\section*{Dopant flux at a melt front: how a moving grid responds}

A melt front regrows a doped semiconductor. The liquid fills $x>0$, with $x$ measured from the front, and the front moves towards $+x$ at constant speed $V$. Both phases are at rest and equally dense, the liquid diffusivity $D$ is constant, and diffusion in the solid is neglected. The grid moves with the front and has nodes $x_i=ih$, $i=0,1,2,\dots$ Relative to the grid, the dopant flux is
\begin{equation}
J=vC-D\frac{\partial C}{\partial x},\qquad v=-V,\qquad P=\frac{vh}{D}.
\label{flux}
\end{equation}

\textbf{Question.} How does the computed dopant pile-up respond when the front speed, the cell width, the diffusivity or the direction of the front is changed?

\subsection*{One flux, three schemes}

Average the convected concentration over the two nodes and let the numerical diffusivity be $sD$:
\begin{equation}
J_{i+1/2}=\frac{D}{h}\left(aC_i-bC_{i+1}\right),\qquad a=s+\frac{P}{2},\quad b=s-\frac{P}{2}.
\label{disc}
\end{equation}
The balance of an interior cell is then
\begin{equation}
\frac{dC_i}{dt}=\frac{D}{h^2}\left[aC_{i-1}-(a+b)C_i+bC_{i+1}\right].
\label{bal}
\end{equation}
If $C_i=0$ and one neighbour is positive, a negative weight on that neighbour drives $C_i$ below zero. Positivity for every non-negative starting profile therefore requires $a,b\ge 0$, that is, $s\ge |P|/2$.

\begin{itemize}
\item Central flux: $s=1$, so positivity requires $|P|\le 2$.
\item Upwind flux: $s=1+|P|/2$. The weights are positive, and the added diffusivity is $|v|h/2$.
\item Exponentially fitted flux: for constant $J$, equation (\ref{flux}) gives $C=J/v+A\,e^{vx/D}$. The constant part satisfies (\ref{disc}) because $a-b=P$. The exponential part carries no flux, which requires $a/b=e^{P}$. Hence
\begin{equation}
s=\frac{P}{2}\coth\frac{P}{2},\qquad a=B(-P),\quad b=B(P),\qquad B(z)=\frac{z}{e^{z}-1}.
\label{fit}
\end{equation}
\end{itemize}
Since $B(z)>0$ for real $z$ (with $B(0)=1$), the fitted flux rises with $C_i$ and falls with $C_{i+1}$ for any $P$. It is exact for steady transport with constant coefficients.

\subsection*{The pile-up}

Let $C_\infty$ be the concentration far into the liquid, and let the solid take up $kC_0$ at the front, with $0<k<1$. In steady state the flux is $-VC_\infty$ in the liquid and $-VkC_0$ in the solid, so $C_0=C_\infty/k$. Equal fluxes through all cell faces then give
\begin{equation}
\frac{C_i}{C_\infty}=1+\left(\frac{1}{k}-1\right)r^{\,i},\qquad r=\frac{a}{b}.
\label{pile}
\end{equation}
The fitted flux has $r=e^{-|P|}$. The upwind flux has $r=1/(1+|P|)$, which is larger because $e^{|P|}>1+|P|$.

The reference case has $V=2$ m/s and $h=5$ nm, with assumed model values $D=0.01$ mm$^2$/s and $k=0.1$. The response is read at a fixed distance of 5 nm from the front.

\subsection*{Predictions by reasoning}

\textbf{Speed tripled.} The excess factor $e^{-Vx/D}$ is cubed, so the concentration falls. $|P|$ also triples and passes 2. The central weight $a$ turns negative, and the central excess alternates in sign from node to node.

\textbf{Cell width halved.} The physical problem is unchanged, so the fitted value must stay put. The upwind added diffusivity halves, and its value moves down towards the fitted one. The fitted addition, $D(s-1)$, behaves as $DP^2/12$ for small $P$, so it should drop about fourfold.

\textbf{Diffusivity doubled.} The excess factor becomes its own square root, so the concentration rises. $P$ is the same as with the halved cell, but the upwind addition $Vh/2$ keeps its absolute size.

\textbf{Front reversed.} At the instant of reversal the nodal values are unchanged and $v$ becomes $+V$. Because $s$ is even in $P$, the diffusive part of the flux stays and the convective part changes sign. The flux through the first face must rise by $V(C_0+C_1)$.

\subsection*{Check by calculation}

Equation (\ref{pile}) gives $C/C_\infty$ at the fixed distance, with $i=2$ for the halved cell and $i=1$ otherwise:

\begin{center}
\begin{tabular}{lcccc}
Case & $P$ & Fitted & Upwind & Central\\
\hline
Reference & $-1.00$ & $4.31$ & $5.50$ & $4.00$\\
$V$ tripled & $-3.00$ & $1.45$ & $3.25$ & $-0.800$\\
$h$ halved & $-0.500$ & $4.31$ & $5.00$ & $4.24$\\
$D$ doubled & $-0.500$ & $6.46$ & $7.00$ & $6.40$\\
\end{tabular}
\end{center}

At triple speed the central flux yields a negative concentration, while the other two stay positive. Halving the cell lowers the upwind addition from 50.0\,\% to 25.0\,\% of $D$, and the fitted addition by a factor of 3.95.

The central curve falls below zero at high front speed, while the fitted and upwind curves stay positive. Plotted is $C/C_\infty$ at the first node, 5 nm from the front, against $V$, with $h=5$ nm, $D=0.01$ mm$^2$/s and $k=0.1$ held fixed. The central curve turns negative only beyond the line $|P|=2$, but the upwind curve lies above the fitted one on both sides of it.

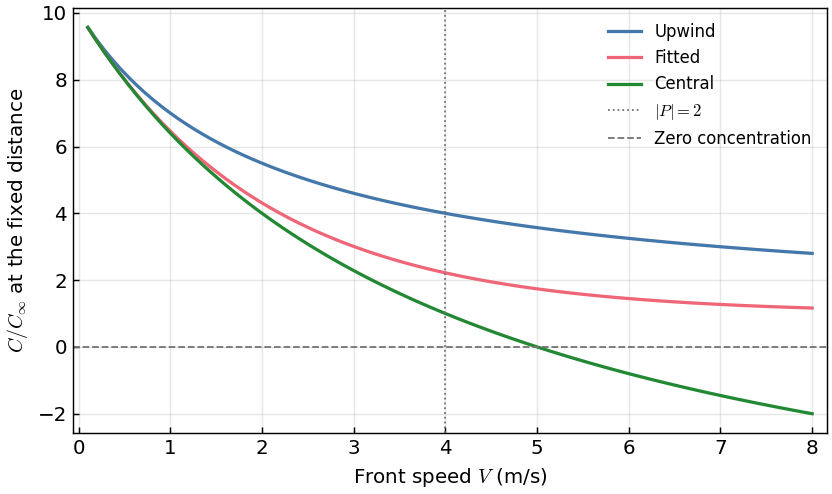

For the reversal, the fitted reference profile gives $C_0+C_1=14.3\,C_\infty$. The flux through the first face therefore changes from $-VC_\infty$ to $13.3\,VC_\infty$: dopant that moved towards the front, relative to the grid, now moves away from it.